Dear colleague,

The selectivity you need to clear InP from an InGaAs etch stop in HCl–phosphoric acid depends on the spreads of film thickness and etch rate. I begin with a wrong argument, which sets it equal to the film-to-stop thickness ratio, and then mend it.

Both arguments use one model. The local InP thickness H lies between h(1 − δ) and h(1 + δ). The local InP etch rate is fr, where r is the nominal rate and the factor f lies between 1 − ε and 1 + ε, with 0 ≤ δ < 1 and 0 ≤ ε < 1. Exposed InGaAs etches at fr/S with the same f, so the selectivity S is uniform. Rates are constant in time, etching goes straight down without undercut, and the etch starts and ends simultaneously across the wafer. We may spend a thickness p of the stop, which is its whole thickness if you ask for bare survival. Losses are computed as though the stop did not run out.

For numbers I assume h = 1000 nm, p = 5 nm, r = 10 nm/s, δ = 0.03, ε = 0.05 and a bath with S = 100. The results belong to this model and are not measured properties of the two materials.

The wrong attempt

(W1) The film clears in the time h/r.
(W2) In that time the stop loses (r/S)(h/r) = h/S. [wrong]
(W3) Keeping this loss within p requires S ≥ h/p. [wrong]

This demands S ≥ 200. It predicts a loss of 10 nm in our bath, more than p, and so rejects the bath.

The symptom

Neither δ nor ε appears in the answer, so it should hold for a perfectly uniform wafer. On that wafer the film clears everywhere at the instant h/r, and you can end the etch then. The stop has spent no time in the acid and has lost nothing, whatever S is. Yet the attempt still charges it h/S.

The faulty line

The fault is in (W2), which runs the stop's clock from the start of the etch, while InP still covers it. The loss at a point begins when that point clears and ends when the last point of the wafer clears. Line (W1) gives the clearing time of a nominal point, which is in general neither of these times.

The mended derivation

A point with thickness H and rate factor f clears at H/(fr). To guarantee full clearing you must wait for the thickest film at the slowest rate, until

t₂ = h(1 + δ)/[r(1 − ε)].  (1)

The stop at the point (H, f) is exposed from H/(fr) to t₂ and loses

L = (fr/S)[t₂ − H/(fr)] = (frt₂ − H)/S.  (2)

This rises with f and falls with H. The worst point therefore has the thinnest film and the fastest rate, and it opens at t₁ = h(1 − δ)/[r(1 + ε)]. Putting f = 1 + ε, H = h(1 − δ) and (1) into (2) gives

L_max = (h/S)B,
B = (1 + δ)(1 + ε)/(1 − ε) − (1 − δ) = 2(δ + ε)/(1 − ε).  (3)

The nominal rate has cancelled. The condition L_max ≤ p becomes

S ≥ S_min = (h/p)B.  (4)

Condition (4) is sufficient for any wafer within the tolerances etched for the time t₂. It is also necessary if both extreme combinations, thick with slow and thin with fast, occur on the wafer. For δ = ε = 0 the bracket vanishes, so the uniform wafer loses nothing and the symptom is gone.

The size of the error

With our numbers the first point opens at t₁ = 92.4 s and the last at t₂ = 108.4 s. The worst point is exposed for 16.0 s, whereas (W2) charged it 100 s. The bracket is B = 0.168, so S_min = 33.7. The thickness ratio overstates the requirement by the factor 1/B = 5.94. The rejected bath in fact costs at most 1.68 nm of stop, within the permitted 5 nm.

Nor can you keep h/p as a safe upper estimate. By (3), B exceeds 1 when 2δ + 3ε > 1, which for our δ means ε > 0.313. Assume a much less uniform bath with ε = 0.35. Then B = 1.17 and S_min = 234, and a selectivity chosen equal to h/p lets the worst point lose 5.85 nm, more than p.

If you add an overetch and run for (1 + x)t₂ with x ≥ 0, equation (2) with this longer time replaces B in (3) and (4) by

Bₓ = B + x(1 + δ)(1 + ε)/(1 − ε).  (5)

With the original spreads and an assumed x = 0.2, you need S ≥ 79.2. Our model bath still passes, with a worst loss of 3.96 nm.

The required selectivity climbs ever more steeply with the rate spread ε, while the wrong attempt stays level at h/p = 200. The curves, drawn for h = 1000 nm and p = 5 nm, show S_min starting from zero for a uniform film and, for our δ = 0.03, crossing h/p at ε = 0.313. The overetch x = 0.2 lifts the requirement throughout, and our bath with S = 100 passes only where the relevant curve does not rise above its line.

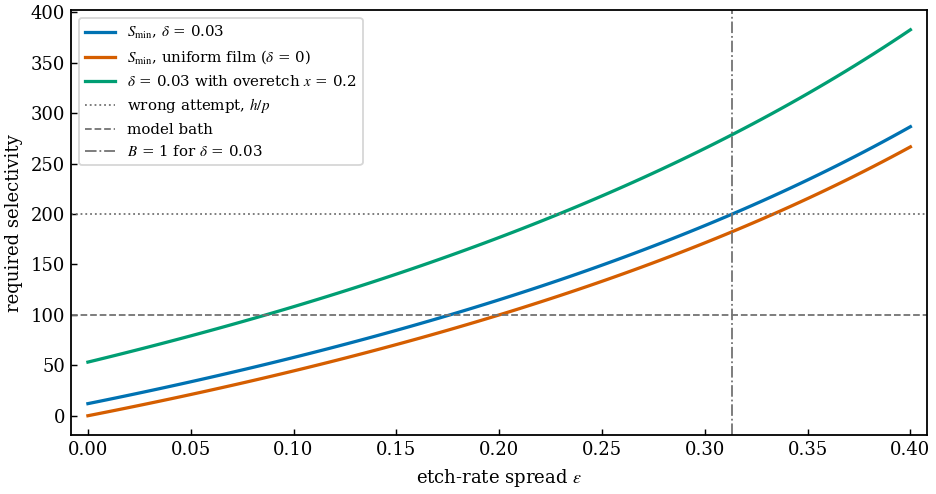

